CRITICAL AMORPHOUS NUCLEUS IN A DEFECTIVE CRYSTAL: LIMITS AND SCALING

1. Premises and result

Zero of free energy: the defect-free crystal.
n = atoms per volume, the same in both phases.
c = defects per lattice site. Each defect conserves atoms and stores energy E_f.
g_ac > 0 = excess free energy per atom of the amorphous phase.
γ = interface energy per area, independent of radius and of c.
Strain is left out. Defect entropy is left out until section 6.

Turning one atom's share of defective crystal into amorphous phase releases

Δ = c E_f − g_ac.

A sphere of radius r costs

G(r) = 4πγr² − (4π/3) nΔ r³.

G′(r) = 8πγr − 4πnΔr². If Δ ≤ 0, G′ > 0 for all r > 0 and there is no critical nucleus. If Δ > 0, G has its maximum at

r* = 2γ/(nΔ),  ΔG* = 16πγ³/(3n²Δ²).

Atoms in the critical sphere: N* = (4π/3) n r*³ = 32πγ³/(3n²Δ³). Hence ΔG* = N*Δ/2.

2. Dimensional analysis

G contains two material quantities: γ (energy/length²) and nΔ (energy/length³). The product γᵃ(nΔ)ᵇ is
• a length for a = 1, b = −1: γ/(nΔ);
• an energy for a = 3, b = −2: γ³/(nΔ)².

So r* and ΔG* are these units times pure numbers, 2 and 16π/3. With q = r/r*, all parameters drop out of the shape:

G/ΔG* = 3q² − 2q³.

• Small q: 3q²(1 − 2q/3). Surface cost, with the bulk as correction.
• Large q: −2q³(1 − 3/(2q)). Bulk gain, with the surface as correction.
• Crossover: the two terms cancel at q = 3/2.

3. Defect fraction, defect energy, amorphous excess energy

Write Δ = g_ac(x − 1), with the ratio

x = c E_f/g_ac = c/c₀,  c₀ = g_ac/E_f.

r* = [2γ/(n g_ac)]/(x − 1)
ΔG* = [16πγ³/(3n²g_ac²)]/(x − 1)²

Near threshold, x → 1 from above (small c, small E_f or large g_ac): r* diverges as (x − 1)⁻¹ and ΔG* as (x − 1)⁻². At fixed g_ac these powers hold without correction terms.

Far above threshold, x ≫ 1 (large c, large E_f or small g_ac): expand in 1/x.

r* ≈ [2γ/(n c E_f)] (1 + g_ac/(c E_f))
ΔG* ≈ [16πγ³/(3n²c²E_f²)] (1 + 2g_ac/(c E_f))

Since c ≤ 1, raising c reaches this regime only if E_f ≫ g_ac.

Crossover: the local exponents are

d ln r*/d ln c = −x/(x − 1),  d ln ΔG*/d ln c = −2x/(x − 1).

At x = 2 they are twice their large-x values −1 and −2. This point, where Δ = g_ac, is taken as the crossover.

4. Interface energy and atomic density

At fixed Δ:
r* ∝ γ/n,  N* ∝ γ³/n²,  ΔG* ∝ γ³/n².

These are pure powers, so a crossover needs a further scale. Three are considered here.

(a) Random defect number. Let each site hold a defect independently with probability c. The number in N* sites has variance N*c(1 − c). The free energy of a sphere of radius r*, placed at random, then has mean ΔG* and standard deviation E_f√(N*c(1 − c)). The ratio ρ of standard deviation to mean obeys

ρ² = 3n²E_f²Δ c(1 − c)/(8πγ³).

Large γ or small n: ρ → 0, and the spread becomes small compared with the mean barrier. The leading relative spread is ρ ∝ n γ^(−3/2). Small γ or large n: the spread exceeds the mean. Crossover ρ = 1:

γ_f = [3n²E_f²Δ c(1 − c)/(8π)]^(1/3).

Near threshold ρ ∝ Δ^(1/2) → 0.

(b) One atom. N* = 1 at γ₁ = [3n²Δ³/(32π)]^(1/3). Below γ₁ the continuum sphere holds less than one atom.

(c) Thermal energy. ΔG* = kT at γ_T = [3n²Δ²kT/(16π)]^(1/3).

Since ΔG* = Δ/2 at N* = 1, γ_T < γ₁ whenever Δ > 2kT: as γ falls, the continuum description ends before the barrier reaches kT.

5. Numbers for a model implanted semiconductor

Given: c = 5 percent, T = 300 K.
Assumed: n = 5 × 10²² cm⁻³, E_f = 4 eV, g_ac = 0.12 eV, γ = 0.3 J/m².
All results below belong to this model.

Threshold: c₀ = 3 percent. Driving energy: Δ = 0.0800 eV per atom. Ratio: x = 1.67, on the threshold side of x = 2.

c (percent) | r* (nm) | N* | ΔG* (eV) | ρ
3.5 | 3.74 | 1.10 × 10⁴ | 110 | 0.701
5 | 0.936 | 172 | 6.87 | 1.66
6 (x = 2) | 0.624 | 50.9 | 3.06 | 2.22
10 | 0.267 | 4.01 | 0.561 | 4.28

Readings at c = 5 percent:

• Local exponent of ΔG* in c: −5.
• The large-x expansion to first order multiplies its leading barrier by 2.20; the full factor is 6.25. The expansion is not usable here.
• ΔG*/kT = 266.
• γ_f = 0.421 J/m², γ₁ = 0.0540 J/m², γ_T = 0.0467 J/m². The assumed γ lies between γ₁ and γ_f: the sphere holds many atoms, but ΔG* is a mean over positions with a spread larger than itself.
• At fixed γ and Δ, ρ = 1 at n = 3.01 × 10²² cm⁻³ and N* = 1 at n = 6.55 × 10²³ cm⁻³.

Crossovers in c:

• ρ = 1 where Δ c(1 − c) = 8πγ³/(3n²E_f²). The left side rises steadily from c₀ to 1/2, so the root there is unique: c = 3.91 percent.
• x = 2 at c = 6 percent.
• N* = 1 at c₁ = (g_ac + [32πγ³/(3n²)]^(1/3))/E_f = 14.1 percent.

For c < c₁ the radius exceeds its asymptote 2γ/(n c E_f) by the fraction 1/(x − 1), which is more than 27.0 percent. In this model the sphere shrinks to one atom before the large-c law is reached more closely than that.

Defect fraction c is varied in the plot of the mean barrier ΔG*, its standard deviation and the leading large-c law, at fixed n = 5 × 10²² cm⁻³, E_f = 4 eV, g_ac = 0.12 eV and γ = 0.3 J/m², without defect entropy. The mean barrier falls steeply from the threshold side and drops below its standard deviation at ρ = 1. It is still visibly above the large-c law where N* = 1.

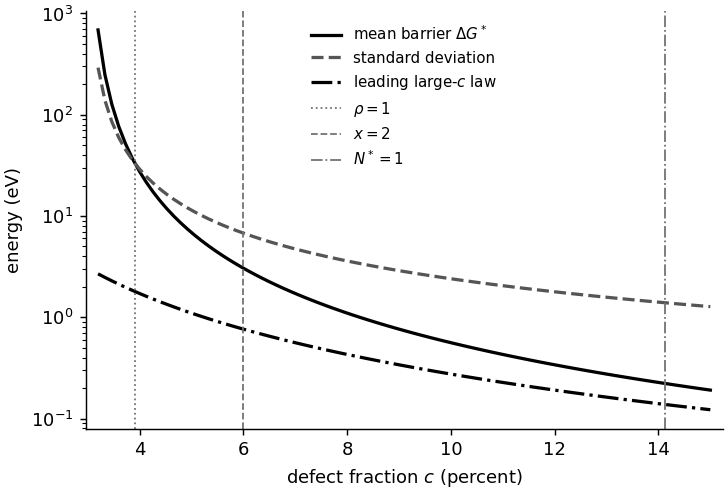

6. Temperature: the neglected entropy

Keep the independent-site premise, one state per defect, and c, E_f, g_ac, γ, n fixed as T changes. Stirling's formula applied to the number of arrangements gives the entropy per site k s, with

s = −c ln c − (1 − c) ln(1 − c).

The defective crystal now stores c E_f − kTs per atom, so Δ becomes Δ − kTs = Δ(1 − T/T₀), with T₀ = Δ/(k s). Therefore

r*(T) = r*/(1 − T/T₀),  ΔG*(T) = ΔG*/(1 − T/T₀)².

• Low T: r* grows by the factor 1 + T/T₀, ΔG* by 1 + 2T/T₀.
• T → T₀ from below: r* diverges as T₀/(T₀ − T), ΔG* as its square.
• T ≥ T₀: no critical nucleus.
• Crossover: at T = T₀/2 the radius has doubled and the barrier has quadrupled.

For the model, s = 0.199 and T₀ = 4680 K. At 300 K the entropy raises the barrier by the factor 1.14, to 7.85 eV; the first-order factor is 1.13.